# Expanding a molecular-orbital determinant into atomic-orbital structures

A molecular-orbital (MO) wave function places electrons in orbitals spread over many atoms. A valence-bond wave function is a sum of structures, each of which assigns the electrons to particular atomic orbitals (AOs). We derive the coefficients that convert a single MO determinant into the second form, turn them into probabilities for finding a site empty, singly occupied or doubly occupied, and evaluate them for the Hückel ground state of butadiene.

## 1. Premises and conventions

**P1, basis.** There are $M$ sites, each carrying one real spatial orbital $\chi_r$, with $r=1,\dots,M$. These AOs are linearly independent. The two spin functions $\alpha$ (up) and $\beta$ (down) are orthonormal. Inside a determinant, an unbarred orbital has spin $\alpha$ and a barred orbital has spin $\beta$.

**P2, state.** The state is a single Slater determinant with $N_\alpha$ electrons of spin $\alpha$ and $N_\beta$ of spin $\beta$, and $N=N_\alpha+N_\beta$. The occupied MOs of spin $\sigma$ are

$$\varphi^\sigma_k=\sum_{r=1}^{M}\chi_r\,C^\sigma_{rk},\qquad k=1,\dots,N_\sigma. \tag{1}$$

The real matrix $C^\sigma$ has one row per site and one column per occupied orbital. The matrices $C^\alpha$ and $C^\beta$ may differ.

**P3, orthonormality.** The AOs are orthonormal, and so are the occupied MOs of each spin. By Eq. (1), this means $(C^\sigma)^{\mathsf T}C^\sigma=\mathbf 1$. This premise is first used in Section 3.

For spin orbitals $f_1,\dots,f_N$ we write

$$|f_1f_2\cdots f_N|=\frac{1}{\sqrt{N!}}\det\big[f_k(x_i)\big],$$

where $x_i$ stands for the position and spin of electron $i$. Rows belong to electrons and columns to orbitals. The MO determinant is

$$\Psi=\big|\varphi^\alpha_1\cdots\varphi^\alpha_{N_\alpha}\;\bar\varphi^\beta_1\cdots\bar\varphi^\beta_{N_\beta}\big|. \tag{2}$$

An **AO determinant** is specified by the set $I=\{i_1<\dots<i_{N_\alpha}\}$ of sites holding an $\alpha$ electron and the set $J=\{j_1<\dots<j_{N_\beta}\}$ of sites holding a $\beta$ electron:

$$D_{IJ}=\big|\chi_{i_1}\cdots\chi_{i_{N_\alpha}}\;\bar\chi_{j_1}\cdots\bar\chi_{j_{N_\beta}}\big|. \tag{3}$$

Exchanging two columns reverses the sign of a determinant, so the order in Eq. (3) is part of the definition: all $\alpha$ orbitals come first, and site labels ascend within each spin. A site in both sets is doubly occupied, and a site in neither is empty.

Finally, $C[I]$ is the square matrix made of the rows of $C$ listed in $I$, in ascending order. Its determinant is called a **minor**. For a matrix with two site indices, $A[I,I']$ keeps the rows $I$ and the columns $I'$.

## 2. The expansion

We expand the $\alpha$ columns first and abbreviate $n=N_\alpha$. The symbol $B$ stands for the block of $\beta$ columns, which is left untouched for now.

**Step 1: use linearity in each column.** A determinant is linear in each of its columns separately. Inserting Eq. (1) into the $n$ columns one after another gives one sum per column:

$$\Psi=\sum_{r_1=1}^{M}\cdots\sum_{r_n=1}^{M}C^\alpha_{r_11}\cdots C^\alpha_{r_nn}\;\big|\chi_{r_1}\cdots\chi_{r_n}\,B\big|. \tag{4}$$

**Step 2: remove repeated sites.** If two of the labels $r_1,\dots,r_n$ coincide, the determinant has two equal columns and vanishes. Each surviving term therefore has $n$ different labels. These form a set $I=\{i_1<\dots<i_n\}$ taken in some order, so $r_k=i_{\pi(k)}$ for one permutation $\pi$ of $1,\dots,n$. The multiple sum becomes a sum over sets $I$ and, for each set, a sum over permutations.

**Step 3: sort the columns.** Bringing the AOs into ascending order multiplies the determinant by the sign of the permutation, $\operatorname{sgn}\pi$. All terms with the same set then contain the same determinant, which can be factored out:

$$\Psi=\sum_I\left[\sum_\pi \operatorname{sgn}\pi\prod_{k=1}^{n}C^\alpha_{i_{\pi(k)}k}\right]\big|\chi_{i_1}\cdots\chi_{i_n}\,B\big|.$$

The bracket is the Leibniz formula for $\det C^\alpha[I]$.

**Step 4: repeat for the other spin.** The same three steps applied to the columns in $B$ produce a sum over sets $J$ with coefficients $\det C^\beta[J]$. No $\beta$ column is moved past an $\alpha$ column, so no further sign arises. The result is

$$\boxed{\;\Psi=\sum_{I,J}c_{IJ}\,D_{IJ},\qquad c_{IJ}=\det C^\alpha[I]\;\det C^\beta[J]\;} \tag{5}$$

The sum has $\binom{M}{N_\alpha}\binom{M}{N_\beta}$ terms. To obtain a coefficient, pick the rows of the occupied sites from each coefficient matrix, take the two determinants and multiply them. The derivation used P1 and P2, so Eq. (5) holds for overlapping AOs as well as for orthonormal ones.

Steps 1 to 3 also apply to a product of ordinary matrices. Let $A$ and $C$ both have $M$ rows and $n$ columns. Column $k$ of $A^{\mathsf T}C$ is a combination of the columns of $A^{\mathsf T}$ with coefficients $C_{rk}$, just as in Eq. (1). Expanding and sorting gives the **Cauchy–Binet formula**

$$\det\big(A^{\mathsf T}C\big)=\sum_I\det A[I]\,\det C[I]. \tag{6}$$

## 3. From coefficients to probabilities

To read squared coefficients as probabilities, we need the AO determinants to be orthonormal. The overlap of two Slater determinants is a double sum over permutations of products of one-electron overlaps. Relabelling the electrons shows that each relative permutation occurs $N!$ times, which cancels the normalisation factors. What remains is the determinant of the matrix of one-electron overlaps.

Orbitals of opposite spin are orthogonal, so this matrix has one block per spin. With $S_{rs}=\langle\chi_r|\chi_s\rangle$,

$$\langle D_{IJ}|D_{I'J'}\rangle=\det S[I,I']\;\det S[J,J']. \tag{7}$$

Now impose P3, so that $S=\mathbf 1$. If $I=I'$, the block $S[I,I']$ is a unit matrix. If $I\ne I'$, some site of $I$ is missing from $I'$, and its row in the block is zero. The same holds for $J$ and $J'$. The $D_{IJ}$ are therefore orthonormal.

Each $D_{IJ}$ has a definite number of electrons of each spin on each site. By the Born rule, the probability of the occupation pattern $(I,J)$, also called its **weight**, is

$$w_{IJ}=c_{IJ}^2=p_\alpha(I)\,p_\beta(J),\qquad p_\sigma(I)=\big(\det C^\sigma[I]\big)^2. \tag{8}$$

Setting $A=C=C^\sigma$ in Eq. (6) and using P3 gives

$$\sum_I p_\sigma(I)=\det\big[(C^\sigma)^{\mathsf T}C^\sigma\big]=1. \tag{9}$$

The squared minors of each spin thus form a probability distribution, and the weights $w_{IJ}$ sum to 1. Because Eq. (8) is a product of the two distributions, the set of sites occupied by $\alpha$ electrons is statistically independent of the set occupied by $\beta$ electrons.

## 4. Site probabilities from the density matrix

The probability that a given site holds an electron of a given spin is the sum of that spin's squared minors over all sets containing the site. Such sums can be done in closed form with the **density matrix** of each spin,

$$P^\sigma=C^\sigma(C^\sigma)^{\mathsf T},\qquad P^\sigma_{rs}=\sum_{k=1}^{N_\sigma}C^\sigma_{rk}C^\sigma_{sk}. \tag{10}$$

In this convention $P^\sigma$ counts one spin, and its trace is $N_\sigma$. We drop the spin label during the next argument.

Give each site an auxiliary variable $u_r$, and let $u$ be the diagonal matrix with these entries. Put $A=(\mathbf 1+u)C$. This multiplies row $r$ of $C$ by $1+u_r$, so it multiplies the minor $\det C[I]$ by the product of these factors over $I$. Equation (6) gives

$$\sum_I p(I)\prod_{r\in I}(1+u_r)=\det\big(\mathbf 1+C^{\mathsf T}uC\big)=\det\big(\mathbf 1+uP\big). \tag{11}$$

The first equality uses $C^{\mathsf T}C=\mathbf 1$. The second is Sylvester's identity, $\det(\mathbf 1+XY)=\det(\mathbf 1+YX)$, with $X=C^{\mathsf T}$ and $Y=uC$.

Choose a set of sites $R$ and compare the coefficients of $\prod_{r\in R}u_r$ on the two sides.

- On the left, this product appears once for each set $I$ that contains $R$. Its coefficient is the probability that all sites of $R$ hold an electron of the chosen spin.
- On the right, row $r$ is a unit row plus $u_r$ times row $r$ of $P$. By linearity in the rows, the coefficient is the determinant with rows of $P$ for the sites in $R$ and unit rows elsewhere. Expanding along the unit rows leaves $\det P[R,R]$.

Hence

$$\operatorname{Prob}(R\subseteq I)=\det P[R,R]. \tag{12}$$

For one site, the probability is $P_{rr}$. For two different sites and the same spin, it is $P_{rr}P_{ss}-P_{rs}^2$, which lies below the product of the separate probabilities by $P_{rs}^2$.

For opposite spins, the factorisation in Eq. (8) applies. The probability $d_r$ that site $r$ is doubly occupied is

$$\boxed{\;d_r=\sum_{I\ni r}\sum_{J\ni r}p_\alpha(I)\,p_\beta(J)=P^\alpha_{rr}\,P^\beta_{rr}\;} \tag{13}$$

By the same independence, the probabilities $e_r$ of an empty site and $s_r$ of a singly occupied site are

$$e_r=(1-P^\alpha_{rr})(1-P^\beta_{rr}),\qquad s_r=P^\alpha_{rr}+P^\beta_{rr}-2d_r. \tag{14}$$

Equations (8) to (14) rest on P1 to P3. No Hamiltonian has entered, so they hold whichever way the occupied orbitals were chosen.

## 5. Neutral alternant systems

Three further premises fix the diagonal of the density matrix without solving for the orbitals, provided no orbital energy equals the common site energy $\varepsilon$.

**P4, Hückel model.** The electrons are independent and move under a tight-binding matrix $h=\varepsilon\mathbf 1+V$. Every site has the same energy $\varepsilon$. The real symmetric matrix $V$ has zero diagonal and contains the hopping elements between bonded sites. A ground state fills the lowest levels, with at most one electron of each spin per orbital.

**P5, alternant lattice.** The sites divide into two sublattices, and $V_{rs}=0$ whenever $r$ and $s$ belong to the same one.

**P6, neutrality.** There is one electron per site on average, so $N=M$.

Let $\Gamma$ be the diagonal matrix with entries $+1$ on one sublattice and $-1$ on the other. Each nonzero element of $V$ joins sites of opposite sign, so

$$\Gamma V\Gamma=-V.$$

If $Vv=\lambda v$, it follows that $V(\Gamma v)=-\lambda(\Gamma v)$. Each bonding orbital, at energy below $\varepsilon$, therefore has an antibonding partner equally far above $\varepsilon$. The two have the same squared coefficient on every site.

Let $Q^-$, $Q^0$ and $Q^+$ be the projectors onto the eigenvectors of $V$ with negative, zero and positive eigenvalue. The pairing gives $Q^+_{rr}=Q^-_{rr}$. Completeness of the eigenvectors gives $Q^-+Q^0+Q^+=\mathbf 1$. Together they imply

$$Q^-_{rr}=\tfrac12\big(1-Q^0_{rr}\big). \tag{15}$$

**Closed shell.** Suppose $V$ has no zero eigenvalue. There are then $M/2$ bonding orbitals, and the $M$ electrons fill each of them with both spins. Thus $P^\alpha=P^\beta=Q^-$ and $P^\sigma_{rr}=\tfrac12$. Equations (13) and (14) become

$$\boxed{\;d_r=\tfrac14,\qquad e_r=\tfrac14,\qquad s_r=\tfrac12\;} \tag{16}$$

on every site. The mean number of doubly occupied sites is $M/4$. These values do not depend on the sizes of the hopping elements, provided P1 to P6 hold and no level lies at $\varepsilon$.

**Open shell.** If $V$ has zero eigenvalues, take the ground state in which each of these nonbonding orbitals holds one $\alpha$ electron. Then $P^\beta=Q^-$ and $P^\alpha=Q^-+Q^0$. The spin population of site $r$ is $\rho_r=P^\alpha_{rr}-P^\beta_{rr}=Q^0_{rr}$, and Eqs. (13) and (15) give

$$d_r=\tfrac12(1+\rho_r)\cdot\tfrac12(1-\rho_r)=\tfrac14\big(1-\rho_r^2\big). \tag{17}$$

The double occupancy is then below $\tfrac14$ on each site that carries spin.

Single occupancy rises by twice as much as double occupancy falls when a site acquires spin, because the site also becomes less likely to be empty. The curves show Eqs. (14) and (17) against $\rho_r$ with the site population fixed at $P^\alpha_{rr}+P^\beta_{rr}=1$, which gives $e_r=d_r$ and $s_r=\tfrac12(1+\rho_r^2)$. They depart quadratically from the closed-shell values of Eq. (16), and at $\rho_r=1$ the site is singly occupied with certainty.

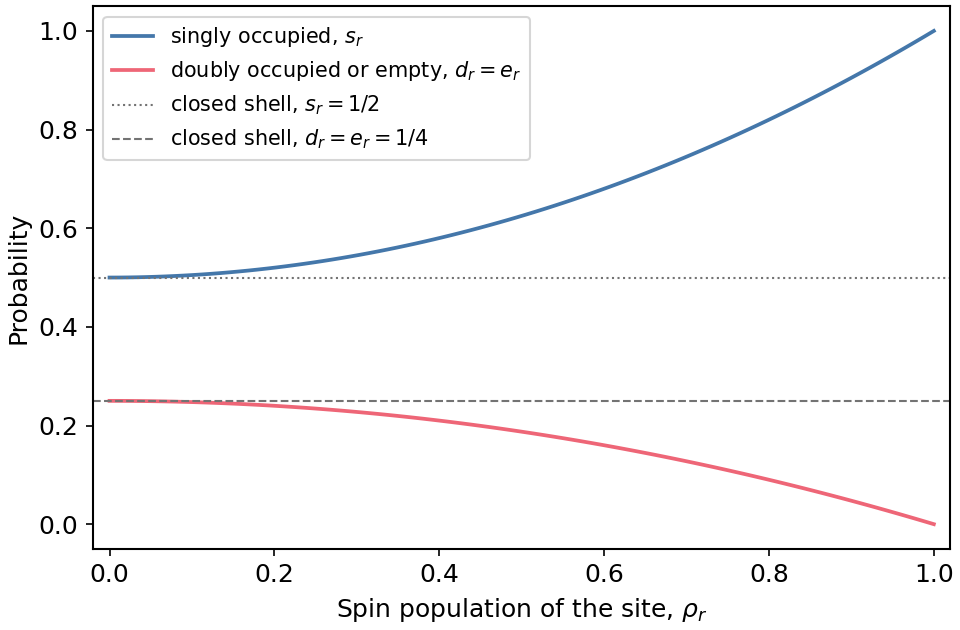

## 6. Numerical illustration: butadiene

### Orbitals and minors

The Hückel model of butadiene is a chain of four carbon sites, numbered 1 to 4, with one $\pi$ orbital per site and four electrons. We assume the same hopping element $-t$, with $t>0$, on all three bonds. The numbers below are those of this model.

The eigenvalue equation for an orbital of energy $E_k$ is

$$-t\,(C_{r-1,k}+C_{r+1,k})=(E_k-\varepsilon)\,C_{rk},\qquad C_{0k}=C_{5k}=0.$$

The function $\sin r\theta$ solves it with $E_k-\varepsilon=-2t\cos\theta$, and the end condition requires $\theta=k\pi/5$. The sum of $\sin^2(rk\pi/5)$ over the four sites is $5/2$, so

$$C_{rk}=\sqrt{\tfrac25}\,\sin\frac{rk\pi}{5},\qquad E_k=\varepsilon-2t\cos\frac{k\pi}{5},\qquad k=1,\dots,4.$$

The levels $k=1,2$ lie below $\varepsilon$ and the other two lie above it. The ground state is a closed shell with

$$C^\alpha=C^\beta=\begin{pmatrix}a&b\\ b&a\\ b&-a\\ a&-b\end{pmatrix},\qquad a^2=\frac{5-\sqrt5}{20},\quad b^2=\frac{5+\sqrt5}{20}. \tag{18}$$

Here $a$ = 0.3717 and $b$ = 0.6015. Neither $\varepsilon$ nor $t$ appears in Eq. (18), so neither affects the weights.

From Eq. (18), $a^2+b^2=\tfrac12$ and $b^2-a^2=ab=1/(2\sqrt5)$. These relations give the six minors $m_I=\det C[I]$, where a label such as 13 means the set $\{1,3\}$.

| Set $I$ | Minor $m_I$ | Value | $p(I)=m_I^2$ |
|---|---|---|---|
| 12 | $a^2-b^2=-1/(2\sqrt5)$ | -0.2236 | 0.050 |
| 13 | $-a^2-b^2=-1/2$ | -0.5000 | 0.250 |
| 14 | $-2ab=-1/\sqrt5$ | -0.4472 | 0.200 |
| 23 | $-2ab=-1/\sqrt5$ | -0.4472 | 0.200 |
| 24 | $-a^2-b^2=-1/2$ | -0.5000 | 0.250 |
| 34 | $a^2-b^2=-1/(2\sqrt5)$ | -0.2236 | 0.050 |

The last column sums to 1, as Eq. (9) requires. By Eq. (5), the ground state contains $6\times6=36$ AO determinants with coefficients $c_{IJ}=m_Im_J$. All of them are positive in the ordering of Eq. (3).

### Covalent and ionic weights

We classify the determinants by the number of doubly occupied sites and call the total weights of the classes $W_0$, $W_1$ and $W_2$. With four electrons on four sites, the number of empty sites equals the number of doubly occupied ones.

**Covalent determinants** have one electron on each site, so $J$ is the complement of $I$. There are six. The table shows that complementary sets have equal minors, so

$$W_0=\sum_I p(I)^2=2\left[\left(\tfrac1{20}\right)^2+\left(\tfrac14\right)^2+\left(\tfrac15\right)^2\right],$$

which is 0.210.

**Doubly ionic determinants** have $J=I$. There are again six, and their total weight is the same sum, $W_2$ = 0.210.

**Singly ionic determinants** make up the remaining 24. Let site $r$ be doubly occupied, site $s$ empty, and sites $j$ and $l$ singly occupied. Then $I=\{r,j\}$ and $J=\{r,l\}$, or the reverse. This charge pattern has weight $2\,p(\{r,j\})\,p(\{r,l\})$.

| Patterns $(r,s)$ | Formula | Weight of each | Total |
|---|---|---|---|
| (1,2), (2,1), (3,4), (4,3) | $2\cdot\frac14\cdot\frac15$ | 0.100 | 0.400 |
| (2,3), (3,2) | $2\cdot\frac1{20}\cdot\frac14$ | 0.025 | 0.050 |
| (1,3), (3,1), (2,4), (4,2) | $2\cdot\frac1{20}\cdot\frac15$ | 0.020 | 0.080 |
| (1,4), (4,1) | $2\cdot\frac1{20}\cdot\frac14$ | 0.025 | 0.050 |

The totals add to $W_1$ = 0.580, and $W_0+W_1+W_2=1$. The largest contribution to $W_1$ comes from moving one electron across either of the two outer bonds.

### Bond structures in the covalent part

To identify bonds, we rewrite the covalent determinants in site order. Let $[\alpha\beta\alpha\beta]$ mean $|\chi_1\bar\chi_2\chi_3\bar\chi_4|$, and likewise for other spin sequences. Reordering Eq. (3) costs one factor of $-1$ for each pair $i\in I$, $j\in J$ with $i>j$. The number of such pairs is odd for $I=13$ and $I=24$, and even for the other four sets. The covalent part of $\Psi$ is therefore

$$\Psi_0=\tfrac1{20}\big([\alpha\alpha\beta\beta]+[\beta\beta\alpha\alpha]\big)-\tfrac14\big([\alpha\beta\alpha\beta]+[\beta\alpha\beta\alpha]\big)+\tfrac15\big([\alpha\beta\beta\alpha]+[\beta\alpha\alpha\beta]\big).$$

Define a bond between sites $r$ and $s$ by the singlet spin factor $(\alpha_r\beta_s-\beta_r\alpha_s)/\sqrt2$, with $r$ the odd-numbered site. Multiplying out two such factors gives the structure $K$, with bonds 1–2 and 3–4, and the structure $L$, with bonds 1–4 and 3–2:

$$K=\tfrac12\big([\alpha\beta\alpha\beta]+[\beta\alpha\beta\alpha]-[\alpha\beta\beta\alpha]-[\beta\alpha\alpha\beta]\big),$$

$$L=\tfrac12\big([\alpha\beta\alpha\beta]+[\beta\alpha\beta\alpha]-[\alpha\alpha\beta\beta]-[\beta\beta\alpha\alpha]\big).$$

Write $\Psi_0=c_KK+c_LL$. Matching $[\alpha\beta\beta\alpha]$ gives $c_K=-\tfrac25$, and matching $[\alpha\alpha\beta\beta]$ gives $c_L=-\tfrac1{10}$. The alternating sequences then have coefficient $-\tfrac15-\tfrac1{20}=-\tfrac14$, as required.

Both structures are normalised, but they share two determinants, so $\langle K|L\rangle=\tfrac12$ and $W_0=c_K^2+c_L^2+c_Kc_L$. We adopt the Chirgwin–Coulson convention, which divides the cross term equally between the two. The weight of $K$ is then $c_K^2+\tfrac12c_Kc_L$ = 0.180, and that of $L$ is $c_L^2+\tfrac12c_Kc_L$ = 0.030.

### Double occupancy

The chain is a neutral closed-shell alternant with sublattices $\{1,3\}$ and $\{2,4\}$, so Eq. (16) applies. We can recover its value by adding weights directly.

Site 1 is doubly occupied in the singly ionic patterns (1,2), (1,3) and (1,4), whose weights add to 0.145. It is also doubly occupied in the doubly ionic determinants with $I=J=12$, 13 and 14, whose weights add to 0.105. The sum is $d_1$ = 0.250, equal to $P^\alpha_{11}P^\beta_{11}=(a^2+b^2)^2=\tfrac14$ from Eq. (13).

Summed over the whole chain, the mean number of doubly occupied sites is $W_1+2W_2$ = 1.000, which equals $M/4$ for $M=4$. In the Hückel ground state of butadiene, the probability that every carbon site holds one $\pi$ electron is thus 21%, and the probability that at least one site holds two is 79%.